\section*{Half-dissociation temperature of a Lewis acid--base adduct}

\subsection*{Statement}

A gaseous Lewis acid A and a Lewis base B form an adduct by the reaction
\begin{equation}
\mathrm{A}+\mathrm{B}\rightleftharpoons\mathrm{AB}.
\label{eq:rxn}
\end{equation}
Let $\Delta H$ and $\Delta S$ be the standard molar enthalpy and entropy of this reaction, read in the direction of formation, with each gas referred to the standard pressure $p_0$. Let $R$ be the gas constant and $T$ the absolute temperature. The premises are the following.
\begin{enumerate}
\item[(i)] The gases form an ideal mixture, and they take part in no reaction other than \eqref{eq:rxn}.
\item[(ii)] $\Delta H$ and $\Delta S$ are both negative and do not depend on temperature.
\item[(iii)] The base is in excess, in the sense that its partial pressure $p$ is taken as fixed, whatever amount of it is bound.
\item[(iv)] The reaction is at equilibrium.
\end{enumerate}
Then half of the acid is bound at the temperature
\begin{equation}
T_{1/2}=\frac{\Delta H}{\Delta S+R\ln(p/p_0)},
\label{eq:half}
\end{equation}
provided that the denominator is negative, that is, $p<p_0\exp(-\Delta S/R)$. At any temperature the bound fraction of the acid is
\begin{equation}
\theta(T)=\frac{1}{1+\exp\left[-\Lambda\left(T_{1/2}/T-1\right)\right]},
\qquad
\Lambda=-\frac{\Delta H}{RT_{1/2}}>0 .
\label{eq:theta}
\end{equation}
More than half of the acid is bound below $T_{1/2}$ and less than half above it. At given $p$, neither $T_{1/2}$ nor $\theta$ depends on the amount of acid or on the pressure of an inert carrier gas.

\subsection*{Problem}

A reactor for chemical vapour deposition is fed with trimethylaluminium, $\mathrm{A}=\mathrm{Al(CH_3)_3}$, and ammonia, $\mathrm{B}=\mathrm{NH_3}$, in an inert carrier gas at a constant total pressure $P=100$~Torr. Before any reaction, the partial pressure of ammonia is $p=30$~Torr and that of trimethylaluminium, counted as monomer, is $a=0.3$~Torr. The gas enters at $T_1=300$~K and is heated to $T_2=1000$~K on its way to the wafer.

Treat the mixture as a model system that obeys premises (i) and (ii), with the adduct $\mathrm{AB}=\mathrm{(CH_3)_3Al{\cdot}NH_3}$; the model thus contains no dimers, no irreversible decomposition and no wall reactions. Take the assumed round values
\begin{equation}
\Delta H=-110\ \mathrm{kJ\,mol^{-1}},
\qquad
\Delta S=-150\ \mathrm{J\,mol^{-1}\,K^{-1}}
\label{eq:data}
\end{equation}
for the standard pressure $p_0=100$~kPa. All numerical results below belong to this model and are not properties of the real compounds. Use $R=8.314\ \mathrm{J\,mol^{-1}\,K^{-1}}$ and $1\ \mathrm{Torr}=133.32$~Pa. Premises (iii) and (iv) hold except where a part lifts them.

\begin{enumerate}
\item[(a)] Derive Eq.~\eqref{eq:half} and calculate $T_{1/2}$.
\item[(b)] Derive Eq.~\eqref{eq:theta}. Find the state of the acid at $T_1$ and at $T_2$, and the temperature interval over which $\theta$ falls from $9/10$ to $1/10$.
\item[(c)] Find how these temperatures move when the ammonia pressure is changed to $10$~Torr or to $90$~Torr.
\item[(d)] Lift premise (iii): find the half-dissociation temperature of the given feed when the consumption of ammonia is taken into account.
\item[(e)] Lift premise (iv): a parcel of gas, at equilibrium at $T_1$, is heated at a uniform rate to $T_2$ in the time $t_{\mathrm{h}}=0.1$~s. The association is of first order in each reactant, with an assumed rate coefficient $k_{\mathrm{a}}=1 \times 10^{-11}\ \mathrm{cm^3\,s^{-1}}$ that does not depend on temperature, and the dissociation is of first order in the adduct. Find an upper bound on the delay of the dissociation.
\end{enumerate}

\subsection*{Answers}

(a) $T_{1/2}=622.3$~K. (b) The free fraction at $T_1$ is $1.20 \times 10^{-10}$ and the bound fraction at $T_2$ is $3.25 \times 10^{-4}$; the fall from $9/10$ to $1/10$ takes place between $564.0$~K and $694.0$~K. (c) $T_{1/2}$ becomes $591.7$~K and $656.2$~K, respectively. (d) The consumption of ammonia lowers the half-dissociation temperature by $0.10$~K. (e) The finite reaction rate raises it by at most $0.0104$~K.

\subsection*{Solution}

\paragraph{(a) The half-dissociation temperature.}
In an ideal mixture the chemical potential of species $i$ at partial pressure $p_i$ is
\begin{equation}
\mu_i=h_i^{\circ}-Ts_i^{\circ}+RT\ln\frac{p_i}{p_0},
\label{eq:mu}
\end{equation}
where $h_i^{\circ}$ and $s_i^{\circ}$ are its standard molar enthalpy and entropy. The reaction quantities are $\Delta H=h_{\mathrm{AB}}^{\circ}-h_{\mathrm{A}}^{\circ}-h_{\mathrm{B}}^{\circ}$ and $\Delta S=s_{\mathrm{AB}}^{\circ}-s_{\mathrm{A}}^{\circ}-s_{\mathrm{B}}^{\circ}$. When an amount $d\xi$ of adduct forms at constant temperature and total pressure, the Gibbs energy changes by $(\mu_{\mathrm{AB}}-\mu_{\mathrm{A}}-\mu_{\mathrm{B}})\,d\xi$. At equilibrium the Gibbs energy is at its minimum, so the bracket vanishes. With Eq.~\eqref{eq:mu} this gives the law of mass action,
\begin{equation}
\frac{p_{\mathrm{AB}}\,p_0}{p_{\mathrm{A}}\,p_{\mathrm{B}}}=K(T)
=\exp\left(-\frac{\Delta H}{RT}+\frac{\Delta S}{R}\right),
\label{eq:K}
\end{equation}
in which the equilibrium constant $K$ is a pure number.

The bound fraction is defined as $\theta=p_{\mathrm{AB}}/(p_{\mathrm{A}}+p_{\mathrm{AB}})$, so that $p_{\mathrm{AB}}/p_{\mathrm{A}}=\theta/(1-\theta)$. Premise (iii) sets $p_{\mathrm{B}}=p$, and Eq.~\eqref{eq:K} becomes $\theta/(1-\theta)=Kp/p_0$. Its logarithm is
\begin{equation}
\ln\frac{\theta}{1-\theta}=-\frac{\Delta H}{RT}+\frac{\Delta S_p}{R},
\qquad
\Delta S_p\equiv\Delta S+R\ln\frac{p}{p_0}.
\label{eq:odds}
\end{equation}
Neither the amount of acid nor the pressure of the carrier gas appears in this equation. Half of the acid is bound when the left side is zero, which requires $\Delta H=T\Delta S_p$ and proves Eq.~\eqref{eq:half}.

Since $\Delta H<0$, the root is a positive temperature if $\Delta S_p<0$. If instead $\Delta S_p\ge0$, the right side of Eq.~\eqref{eq:odds} is positive at every temperature and more than half of the acid stays bound. Because $\Delta S<0$, every pressure $p\le p_0$ meets the condition $\Delta S_p<0$.

The result does not depend on the choice of standard pressure. If $p_0$ is replaced by $p_0'$, each $\mu_i$ in Eq.~\eqref{eq:mu} must keep its value, so each $s_i^{\circ}$ changes by $-R\ln(p_0'/p_0)$. The reaction removes one mole of gas per mole of adduct, and $\Delta S$ therefore changes by $+R\ln(p_0'/p_0)$. The term $R\ln(p/p_0)$ changes by the opposite amount, which leaves $\Delta S_p$ as it was.

For the given data the two pressures are first put in the same unit:
\begin{equation}
\frac{p}{p_0}=\frac{4.000\ \mathrm{kPa}}{100\ \mathrm{kPa}}=0.0400,
\qquad
R\ln\frac{p}{p_0}=-26.76\ \mathrm{J\,mol^{-1}\,K^{-1}}.
\end{equation}
Adding $\Delta S$ from Eq.~\eqref{eq:data} gives $\Delta S_p$, and then
\begin{equation}
T_{1/2}=\frac{-1.10 \times 10^{5}\ \mathrm{J\,mol^{-1}}}{-176.76\ \mathrm{J\,mol^{-1}\,K^{-1}}}
=622.3\ \mathrm{K}.
\label{eq:value}
\end{equation}
This lies $111.0$~K below the temperature $\Delta H/\Delta S=733.3$~K at which $K=1$. At that higher temperature the bound fraction has already fallen to $p/(p+p_0)=0.0385$.

\paragraph{(b) The bound fraction and the width of the transition.}
By Eq.~\eqref{eq:half} and the definition of $\Lambda$, one has $-\Delta H/R=\Lambda T_{1/2}$ and $\Delta S_p/R=-\Lambda$. Equation~\eqref{eq:odds} then reads
\begin{equation}
\ln\frac{\theta}{1-\theta}=\Lambda\left(\frac{T_{1/2}}{T}-1\right),
\label{eq:scaled}
\end{equation}
and solving for $\theta$ gives Eq.~\eqref{eq:theta}. In the model,
\begin{equation}
\Lambda=\frac{176.76\ \mathrm{J\,mol^{-1}\,K^{-1}}}{8.314\ \mathrm{J\,mol^{-1}\,K^{-1}}}=21.26.
\end{equation}
At the inlet the right side of Eq.~\eqref{eq:scaled} equals $22.84$, and the free fraction is $1-\theta(T_1)=1.20 \times 10^{-10}$. At $T_2$ it equals $-8.03$, and the bound fraction is $\theta(T_2)=3.25 \times 10^{-4}$. The acid of the model thus enters mainly as adduct and reaches the wafer mainly as free molecules.

The derivative of the left side of Eq.~\eqref{eq:odds} with respect to $\theta$ is $1/[\theta(1-\theta)]$, so differentiation with respect to $T$ at fixed $p$ gives
\begin{equation}
\frac{d\theta}{dT}=\theta(1-\theta)\,\frac{\Delta H}{RT^2}<0 .
\label{eq:slope}
\end{equation}
The bound fraction falls monotonically, and it passes through $1/2$ with the slope $-\Lambda/(4T_{1/2})=-0.00854\ \mathrm{K^{-1}}$.

Solving Eq.~\eqref{eq:scaled} for the temperature at which a chosen fraction $\theta$ is bound gives
\begin{equation}
T_\theta=\frac{T_{1/2}}{1+\Lambda^{-1}\ln[\theta/(1-\theta)]},
\label{eq:Ttheta}
\end{equation}
valid where the denominator is positive. For $\theta=9/10$ and $\theta=1/10$ the logarithm is $+\ln9$ and $-\ln9$, so that $T_{9/10}=564.0$~K and $T_{1/10}=694.0$~K. For $\Lambda>\ln9$, a condition met here, the width of the transition is
\begin{equation}
W=T_{1/10}-T_{9/10}=T_{1/2}\,\frac{2\Lambda\ln9}{\Lambda^2-(\ln9)^2}=130.0\ \mathrm{K}.
\label{eq:width}
\end{equation}

\paragraph{(c) Dependence on the ammonia pressure.}
The reciprocal of Eq.~\eqref{eq:half} is linear in $\ln p$. For two pressures $p$ and $p'$, subtraction removes $\Delta S$:
\begin{equation}
\frac{1}{T_{1/2}(p')}-\frac{1}{T_{1/2}(p)}=\frac{R}{\Delta H}\ln\frac{p'}{p}.
\label{eq:twop}
\end{equation}
In differential form this is
\begin{equation}
\frac{dT_{1/2}}{d\ln p}=-\frac{RT_{1/2}^2}{\Delta H}=\frac{T_{1/2}}{\Lambda}>0 ,
\label{eq:dlnp}
\end{equation}
which equals $29.3$~K at $30$~Torr. A higher pressure of base keeps the acid bound up to a higher temperature. Equations~\eqref{eq:half} and \eqref{eq:Ttheta}, with $\Lambda$ evaluated at each pressure, give the following values for the model.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p$ (Torr) & $\Lambda$ & $T_{9/10}$ (K) & $T_{1/2}$ (K) & $T_{1/10}$ (K)\\
\hline
$10$ & $22.36$ & $538.8$ & $591.7$ & $656.2$\\
$30$ & $21.26$ & $564.0$ & $622.3$ & $694.0$\\
$90$ & $20.16$ & $591.7$ & $656.2$ & $736.5$\\
\hline
\end{tabular}
\end{center}

Dividing the pressure by three lowers $T_{1/2}$ by $30.6$~K, and multiplying it by three raises $T_{1/2}$ by $33.9$~K. Two temperatures occur twice in the table because $\theta/(1-\theta)$ is proportional to $p$ at fixed $T$: the ninefold pressure of the last row turns a bound fraction of $1/10$ in the first row into $1/2$, and one of $1/2$ into $9/10$.

How does the ammonia pressure change the transition as a whole? The plot shows the bound fraction $\theta(T)$ of Eq.~\eqref{eq:theta} for $p=10$, $30$ and $90$~Torr, with $\Delta H$ and $\Delta S$ held at the values of Eq.~\eqref{eq:data}; each curve crosses the line $\theta=1/2$ at its own $T_{1/2}$. As the pressure rises, the curve moves to higher temperature and broadens, the width $W$ growing from $117$~K at the lowest pressure to $145$~K at the highest.

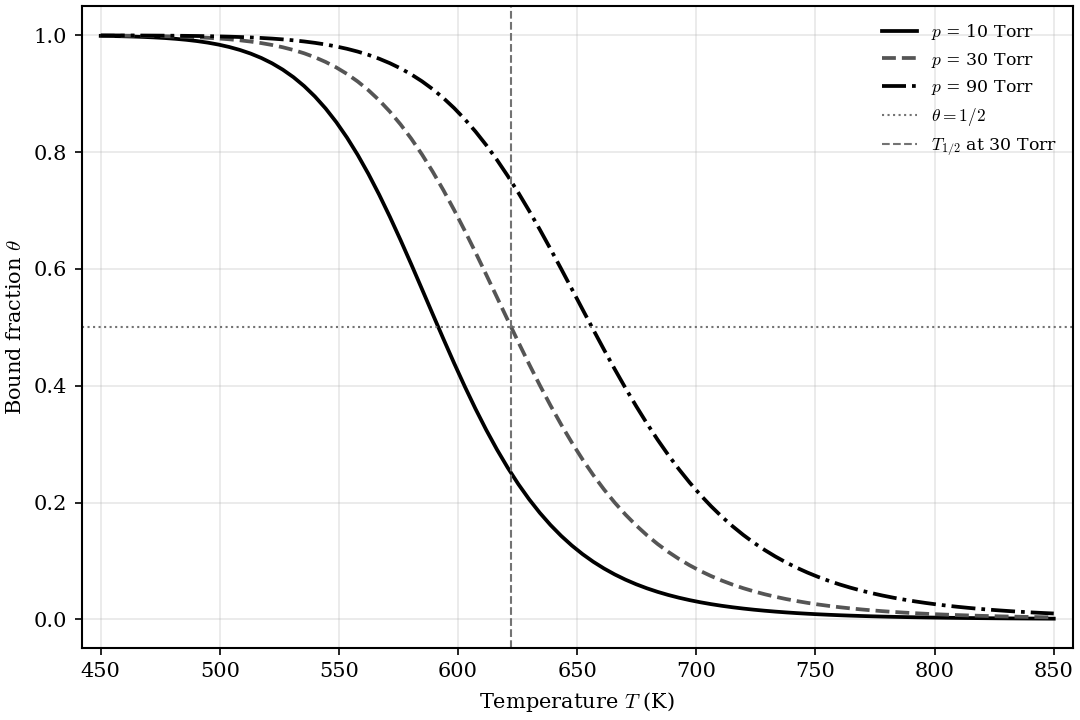

\paragraph{(d) Finite excess of ammonia.}
One mole of feed contains $a/P$ moles of acid and $p/P$ moles of base. When half of the acid is bound, $a/(2P)$ moles of adduct have formed. The amount of free base and the total amount of gas have each fallen by this quantity. At constant total pressure, and for $a<2p$, the partial pressure of free base is then
\begin{equation}
p_{\mathrm{B}}=P\,\frac{p/P-a/(2P)}{1-a/(2P)}=\frac{p-a/2}{1-a/(2P)}=29.895\ \mathrm{Torr}.
\label{eq:pB}
\end{equation}
The law of mass action \eqref{eq:K} was derived without premise (iii). With $p_{\mathrm{A}}=p_{\mathrm{AB}}$ it gives Eq.~\eqref{eq:half} with $p_{\mathrm{B}}$ in the place of $p$, so the half-dissociation temperature of the feed is
\begin{equation}
T_{1/2}'=\frac{\Delta H}{\Delta S+R\ln(p_{\mathrm{B}}/p_0)}=622.2\ \mathrm{K}.
\end{equation}
To first order in $a$, Eq.~\eqref{eq:pB} gives $\ln(p_{\mathrm{B}}/p)=-(a/2)(1/p-1/P)$, and Eq.~\eqref{eq:dlnp} turns this into the shift
\begin{equation}
T_{1/2}'-T_{1/2}\simeq-\frac{T_{1/2}}{\Lambda}\,\frac{a}{2}\left(\frac1p-\frac1P\right)=-0.10\ \mathrm{K}.
\end{equation}
The term in $1/p$ comes from the consumption of base, and the term in $1/P$ from the decrease in the total amount of gas. The first-order shift agrees with the full difference to within one per cent.

\paragraph{(e) Finite reaction rate.}
Let $n_i=p_i/(k_{\mathrm{B}}T)$ be the number densities, with $k_{\mathrm{B}}$ the Boltzmann constant, and let $p_{\mathrm{B}}=p$ again. The net number of adducts formed per unit volume and time is $k_{\mathrm{a}}n_{\mathrm{A}}n_{\mathrm{B}}-k_{\mathrm{d}}n_{\mathrm{AB}}$, where $k_{\mathrm{d}}$ is the rate coefficient of dissociation. This rate vanishes at equilibrium, so Eq.~\eqref{eq:K} fixes
\begin{equation}
k_{\mathrm{d}}=\frac{k_{\mathrm{a}}\,p_0}{K\,k_{\mathrm{B}}T}=k_{\mathrm{a}}n_{\mathrm{B}}\,\frac{1-\theta}{\theta}.
\end{equation}
Write $x$ for the instantaneous bound fraction, and keep $\theta$ for its equilibrium value at the temperature of the parcel. The parcel is taken to exchange no acid or adduct with its surroundings. Thermal expansion dilutes both species by the same factor and drops out of $x$, which therefore obeys
\begin{equation}
\frac{dx}{dt}=k_{\mathrm{a}}n_{\mathrm{B}}(1-x)-k_{\mathrm{d}}x=\frac{\theta-x}{\tau},
\qquad
\tau=\frac{1}{k_{\mathrm{a}}n_{\mathrm{B}}+k_{\mathrm{d}}}=\frac{\theta}{k_{\mathrm{a}}n_{\mathrm{B}}}.
\label{eq:rate}
\end{equation}
At $T_{1/2}$ the ammonia density is $n_{\mathrm{B}}=4.66 \times 10^{17}\ \mathrm{cm^{-3}}$. There $k_{\mathrm{d}}=k_{\mathrm{a}}n_{\mathrm{B}}=4.66 \times 10^{6}\ \mathrm{s^{-1}}$, and the relaxation time is $\tau=107$~ns.

The heating rate is $r=(T_2-T_1)/t_{\mathrm{h}}=7000\ \mathrm{K\,s^{-1}}$. By Eqs.~\eqref{eq:rate} and \eqref{eq:slope}, the lag $\delta=x-\theta$ satisfies $d\delta/dt=-\delta/\tau+r\,|d\theta/dT|$, with $\delta=0$ at $t=0$. An integrating factor gives
\begin{equation}
\delta(t)=\int_0^t r\left|\frac{d\theta}{dT}\right|_{t'}
\exp\left(-\int_{t'}^{t}\frac{dt''}{\tau(t'')}\right)dt'\ \ge0 .
\label{eq:lag}
\end{equation}
Between $T_1$ and $T_2$, the inequalities $\theta\le1$ and $\theta(1-\theta)\le1/4$ lead to
\begin{equation}
\tau\le\tau_{\mathrm{m}}=\frac{k_{\mathrm{B}}T_2}{k_{\mathrm{a}}p}=345\ \mathrm{ns},
\qquad
\left|\frac{d\theta}{dT}\right|\le\frac{|\Delta H|}{4RT_1^2}=0.0367\ \mathrm{K^{-1}}.
\end{equation}
The exponential in Eq.~\eqref{eq:lag} is then at most $\exp[-(t-t')/\tau_{\mathrm{m}}]$, whose integral over $t'$ is less than $\tau_{\mathrm{m}}$. Hence, over the whole path,
\begin{equation}
0\le\delta\le\delta_{\mathrm{m}}=\frac{r\,\tau_{\mathrm{m}}|\Delta H|}{4RT_1^2}=8.88 \times 10^{-5}.
\end{equation}
When $x$ passes through $1/2$, the equilibrium fraction $\theta=x-\delta$ lies between $1/2-\delta_{\mathrm{m}}$ and $1/2$. Equation~\eqref{eq:Ttheta}, taken at $\theta=1/2-\delta_{\mathrm{m}}$, places this passage at most $0.0104$~K above $T_{1/2}$. For the given feed and heating rate, lifting either premise (iii) or premise (iv) thus moves the half-dissociation temperature of the model from the value \eqref{eq:value} by less than a thousandth of the transition width $W$.